# Convective noise in the electron-temperature model: limits and scaling

## Statement

A uniform electron gas of fixed density $n$ carries current in a constant field $E>0$. Its temperature is $T_e$, its conductivity $\sigma(T_e)$, its heat capacity per volume $C$, and it loses the power $P(T_e)$ per volume to a lattice at $T_0$. Primes denote $d/dT_e$. Spectral densities are one-sided in frequency $f=\omega/2\pi$, and $S$ is the spectral density of the volume-averaged current density times the volume. Then

$$S_\parallel=4kT_e\sigma\left[1+\frac{2a+a^2}{1+\omega^2\tau_T^2}\right]+\left(\frac{E\sigma'\tau_T}{C}\right)^2\frac{S_z}{1+\omega^2\tau_T^2},\qquad S_\perp=4kT_e\sigma,$$

$$\frac{C}{\tau_T}=P'-\sigma'E^2>0,\qquad a=\frac{\sigma'E^2\tau_T}{C}=\frac12\left(\frac{\sigma_d}{\sigma}-1\right).$$

Here $\sigma_d=dj/dE$ is the static differential conductivity, and $S_z$ is the spectral density of the random energy exchange with the lattice, normalised like $S$.

For quasi-elastic acoustic scattering, let $\theta=T_e/T_0$, let $\mu_0$ be the mobility at $T_e=T_0$, and let $s$ be the sound speed. With $\sigma_0=nq\mu_0$ and elementary charge $q$,

$$E_c=\sqrt{\frac{32}{3\pi}}\,\frac{s}{\mu_0},\qquad x=\frac{E}{E_c},\qquad \theta=\frac{1+\sqrt{1+4x^2}}{2},$$

$$\frac{S_\parallel}{4kT_e\sigma}=1-\frac{K}{1+\omega^2\tau_T^2},\qquad K=\frac{(\theta-1)(7\theta-4)}{4(2\theta-1)^2}.$$

At low frequency the ratio $S_\parallel/S_\perp$ falls from 1 in weak fields to $9/16$ in strong ones.

**Premises.** The electrons are nondegenerate and Maxwellian at $T_e$, in one isotropic parabolic band. Drift energy is neglected against thermal energy. Frequencies lie far below the momentum relaxation rate. The current source and the energy-exchange source are uncorrelated. The acoustic formulas further assume phonon energies small compared with $kT_0$ and no other scattering.

## Dimensional analysis

The acoustic model contains $E,\omega,n,\mu_0,s,kT_0$ and $q$. Length, time, voltage and charge are four independent dimensions, so three groups remain:

$$\frac{\mu_0E}{s},\qquad \frac{\omega\mu_0kT_0}{qs^2},\qquad n\left(\frac{kT_0\mu_0}{qs}\right)^3.$$

The third group drops out of the scaled noise because $\sigma$, $P$ and $C$ are all proportional to $n$. Hence $S/S_0$, with $S_0=4kT_0\sigma_0$, depends on $x$ and $\omega\tau_e$ alone, where

$$\tau_e=\frac{3kT_0}{2q\mu_0E_c^2}=\frac{9\pi kT_0\mu_0}{64qs^2}.$$

At fixed mass and sound speed, the acoustic rate is proportional to $T_0\sqrt{\varepsilon}$ at electron energy $\varepsilon$. Taking $\varepsilon\sim kT_0$ gives $\mu_0\propto T_0^{-3/2}$, hence $E_c\propto T_0^{3/2}$ and $\tau_e\propto T_0^{-1/2}$.

## Regimes

### Field

| Quantity | $x\ll1$ | $x\gg1$ |
|---|---|---|
| $\theta$ | $1+x^2-x^4$ | $x+1/2$ |
| $\sigma_d/\sigma$ | $1-x^2$ | $\frac12[1+1/(2x)]$ |
| $a$ | $-\frac12x^2(1-3x^2)$ | $-\frac14[1-1/(2x)]$ |
| $\tau_T/\tau_e$ | $1-\frac32x^2$ | $\frac{1}{2\sqrt{x}}[1+1/(4x)]$ |
| $S_\perp/S_0$ | $1+\frac12x^2$ | $\sqrt{x}\,[1+1/(4x)]$ |
| $S_\parallel(0)/S_0$ | $1-\frac14x^2+x^4$ | $\frac{9}{16}\sqrt{x}\,[1+25/(36x)]$ |

The transverse noise rises from the start, while the low-frequency longitudinal noise first falls. Its minimum lies at $\theta=$ 1.31, where $S_\parallel(0)/S_0=$ 0.970. It regains its equilibrium value at $\theta=$ 1.80.

The initial fall and later recovery of the longitudinal noise, against the steady rise of the transverse noise, are plotted for the acoustic model at zero frequency and fixed $T_0$ as functions of $x=E/E_c$. The longitudinal curve has a shallow minimum at $x=$ 0.633 and crosses its equilibrium value again at $x=$ 1.20, while staying below the transverse curve at every nonzero field.

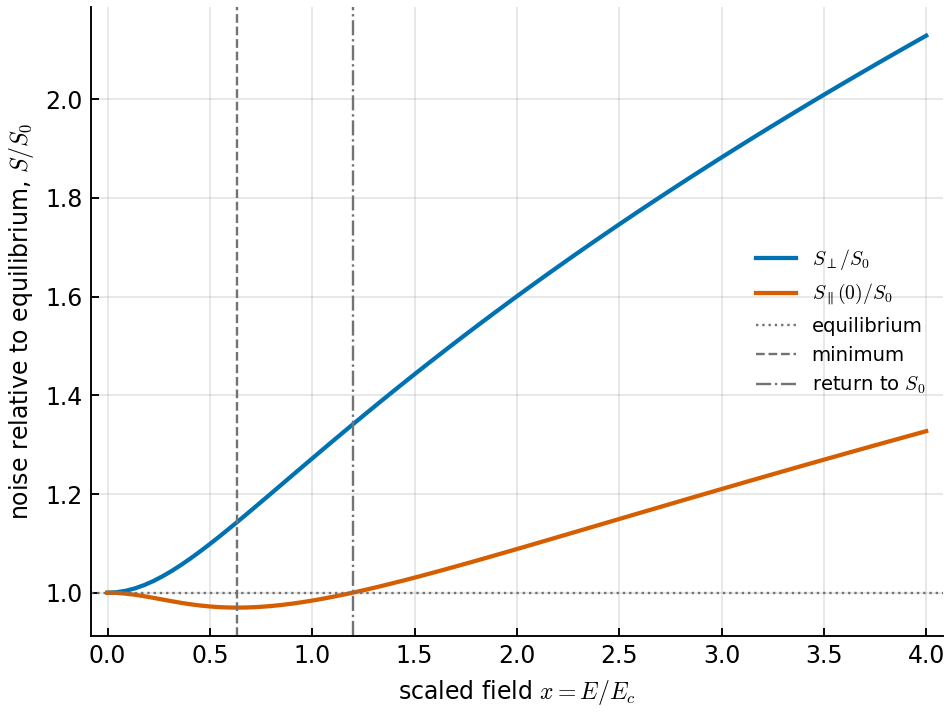

The weak- and strong-field leading terms meet at $x=1$ for $S_\perp$ and at $x=256/81$ for $S_\parallel(0)$.

### Frequency

With $\Omega=\omega\tau_T$,

$$\frac{S_\parallel}{S_\perp}=\begin{cases}1-K+K\Omega^2,&\Omega\ll1,\\1-K/\Omega^2,&\Omega\gg1.\end{cases}$$

Half of the reduction $K$ remains at $\Omega=1$. Since $\tau_T$ decreases with field, a frequency with $W=\omega\tau_e>1$ passes from the high- to the low-frequency regime as the field grows. The crossing is at

$$\sqrt\theta=\frac{W+\sqrt{W^2+8}}{4},$$

which tends to $x=W^2/4$ for $W\gg1$. For $W<1$, $\Omega<1$ at every field.

### Feedback parameter

For a general $\sigma(T_e)$, the first term of $S_\parallel$ at zero frequency is $4kT_e\sigma(1+a)^2$. For $|a|\ll1$ its relative change is $2a$, with correction $a^2$. For $a\gg1$ the factor is $a^2(1+2/a)$. The linear and quadratic contributions are equal at $a=2$. The acoustic model stays within $-1/4<a\le0$, so the linear contribution dominates the change there.

### Energy-exchange noise

In the acoustic model the exchange term at zero frequency, divided by $4kT_e\sigma$, is

$$X=\frac{a^2}{\theta-1}=\frac{\theta-1}{4(2\theta-1)^2}.$$

It behaves as $\frac14x^2(1-5x^2)$ for small $x$ and as $\frac{1}{16x}[1-1/(2x)]$ for large $x$. Its maximum is $1/32$, at $\theta=3/2$. Relative to the magnitude of the feedback term, $|2a+a^2|$, it equals $1/(7\theta-3)$, which falls from $1/4$ towards zero. The exchange term therefore never cancels the reduction.

## Numbers for a model of n-Ge at 77 K

The compiled elastic constant $C_{11}=$ 129 GPa (Råsander 2015, temperature not stated) and an assumed mass density $\rho=$ 5300 kg/m³ give $s=\sqrt{C_{11}/\rho}=$ 4.93 km/s. This is the longitudinal speed along a cube axis, and the isotropic model uses it for all directions. The mobility $\mu_0=$ 30000 cm²/(V s) and the density $n=$ 10¹⁵ cm⁻³ are also assumed. The results below are therefore those of the model.

The scales are $E_c=$ 30.3 V/cm, $\tau_e=$ 361 ps and $S_0=$ 2.04 × 10⁻¹⁸ A² s/m.

| $E$ (V/cm) | $T_e$ (K) | $\sigma_d/\sigma$ | $1/(2\pi\tau_T)$ (GHz) | $S_\perp/S_0$ | $S_\parallel(0)/S_0$ | $S_\parallel(0)/S_\perp$ |
|---|---|---|---|---|---|---|
| 10 | 84.6 | 0.917 | 0.503 | 1.05 | 0.982 | 0.936 |
| 30 | 124 | 0.725 | 0.770 | 1.27 | 0.983 | 0.775 |
| 100 | 296 | 0.575 | 1.50 | 1.96 | 1.25 | 0.636 |

The minimum of $S_\parallel(0)$ falls at 19.2 V/cm, and the return to $S_0$ at 36.3 V/cm. The leading terms of $S_\parallel(0)$ meet at 95.8 V/cm. At a frequency of 1 GHz, the condition $\omega\tau_T=1$ is met at 48.4 V/cm.

## Proofs

### General formula

Let $y$ be the current source along the field and $z$ the energy-exchange source. Linearising the two balances at fixed $E$ gives

$$\delta j=\sigma'E\,\delta T+y,\qquad C\frac{d\,\delta T}{dt}=E\,\delta j-P'\delta T+z.$$

Substituting the first equation into the second gives the relaxation rate $1/\tau_T=(P'-\sigma'E^2)/C$. With time dependence $e^{i\omega t}$,

$$\delta T=\frac{\tau_T}{C}\,\frac{Ey+z}{1+i\omega\tau_T},$$

$$\delta j=\left[1+\frac{a}{1+i\omega\tau_T}\right]y+\frac{E\sigma'\tau_T}{C}\,\frac{z}{1+i\omega\tau_T}.$$

The squared modulus of the bracket is

$$\frac{(1+a)^2+\omega^2\tau_T^2}{1+\omega^2\tau_T^2}=1+\frac{2a+a^2}{1+\omega^2\tau_T^2}.$$

The source strength follows from the velocity correlation of independent electrons of mass $m$ and relaxation time $\tau(\varepsilon)$:

$$S_y=4nq^2\langle v_x^2\tau\rangle=4nq^2\left\langle\frac{2\varepsilon\tau}{3m}\right\rangle=4kT_e\sigma.$$

The last step uses the Maxwellian conductivity $\sigma=nq^2\langle2\varepsilon\tau\rangle/(3mkT_e)$. Since the sources are uncorrelated, their contributions add, which proves the formula for $S_\parallel$.

Across the field there is no mean current, so $\delta T$ does not alter the transverse current to first order. The source alone remains, and $S_\perp$ is flat.

Differentiating the steady balance $\sigma E^2=P$ gives $dT_e/dE=2\sigma E\tau_T/C$. Hence $\sigma_d=\sigma+\sigma'E\,dT_e/dE=\sigma(1+2a)$.

### Acoustic energy loss and its noise

Write the isotropic scattering rate as $1/\tau=(1/\tau_0)\sqrt{\varepsilon/kT_0}$. An event changes the energy by $\pm\hbar s|\mathbf q|$, where $\mathbf q$ is the phonon wave vector. For electron wave number $\kappa$, the angular mean of $|\mathbf q|^2$ is $2\kappa^2$. Half the mean square energy change per time is therefore

$$D(\varepsilon)=\frac{s^2\hbar^2\kappa^2}{\tau}=\frac{2ms^2\varepsilon}{\tau}.$$

Detailed balance at $T_0$ fixes the flux in energy space as $-gD(\partial f/\partial\varepsilon+f/kT_0)$, with density of states $g$ and occupation $f$. Its integral over energy is the rate of change of the electron energy. For a Maxwellian at $T_e$ this gives

$$P=n\langle D\rangle\left(\frac1{kT_0}-\frac1{kT_e}\right).$$

Independent events with variance rate $2D$ per electron have one-sided spectral density $4D$, so

$$S_z=4n\langle D\rangle=\frac{4kT_eT_0P}{T_e-T_0}.$$

For $T_e\to T_0$ this becomes $4kT_0^2P'$, which yields the equilibrium variance $kT_0^2/C$ of the temperature, per inverse volume.

Maxwellian averages give

$$\mu=\mu_0\theta^{-1/2},\qquad \mu_0=\frac{4q\tau_0}{3\sqrt\pi\,m},\qquad \langle D\rangle=\frac{8ms^2kT_0}{\sqrt\pi\,\tau_0}\,\theta^{3/2}.$$

Eliminating $\tau_0$,

$$P=\sigma_0E_c^2\sqrt\theta(\theta-1).$$

Equating $P$ to $\sigma_0\theta^{-1/2}E^2$ gives $\theta(\theta-1)=x^2$, whose root with $\theta\ge1$ is the one stated.

### Closed noise law

With $C=3nk/2$, differentiation of loss and heating gives

$$P'-\sigma'E^2=\frac{\sigma_0E_c^2}{T_0}\,\frac{2\theta-1}{\sqrt\theta},\qquad \frac{\tau_T}{\tau_e}=\frac{\sqrt\theta}{2\theta-1},\qquad a=-\frac{\theta-1}{2(2\theta-1)}.$$

Since $P=\sigma E^2$, the exchange spectrum is $S_z=4kT_e\sigma E^2/(\theta-1)$. Its prefactor in $S_\parallel$ is $(a/E)^2$, which gives $X=a^2/(\theta-1)$. Therefore

$$-K=2a+a^2+\frac{a^2}{\theta-1},\qquad 1-K=\frac{\theta(9\theta-5)}{4(2\theta-1)^2}.$$

The logarithmic derivative of $1-K$ has the sign of $5-8\theta$, which is negative for $\theta\ge1$. The ratio thus falls steadily from 1 to $9/16$.

### Limits and crossovers

Because $T_e\sigma=T_0\sigma_0\sqrt\theta$,

$$\frac{S_\perp}{S_0}=\sqrt\theta,\qquad \frac{S_\parallel(0)}{S_0}=\frac{\theta^{3/2}(9\theta-5)}{4(2\theta-1)^2}.$$

Inserting $\theta=1+x^2-x^4+\dots$ or $\theta=x+\frac12+\frac1{8x}+\dots$ produces the table of field regimes. Stationary points of $S_\parallel(0)$ obey $18\theta^2-35\theta+15=0$, which has one root above 1. The initial slope is negative and the strong-field limit grows, so this root is the minimum and $S_0$ is regained once.

Setting $dX/d\theta=0$ gives $2\theta-1=4(\theta-1)$, hence $\theta=3/2$ and $X=1/32$. Finally, $\omega\tau_T=1$ reads $2\theta-W\sqrt\theta-1=0$, a quadratic in $\sqrt\theta$ whose positive root is the stated crossing.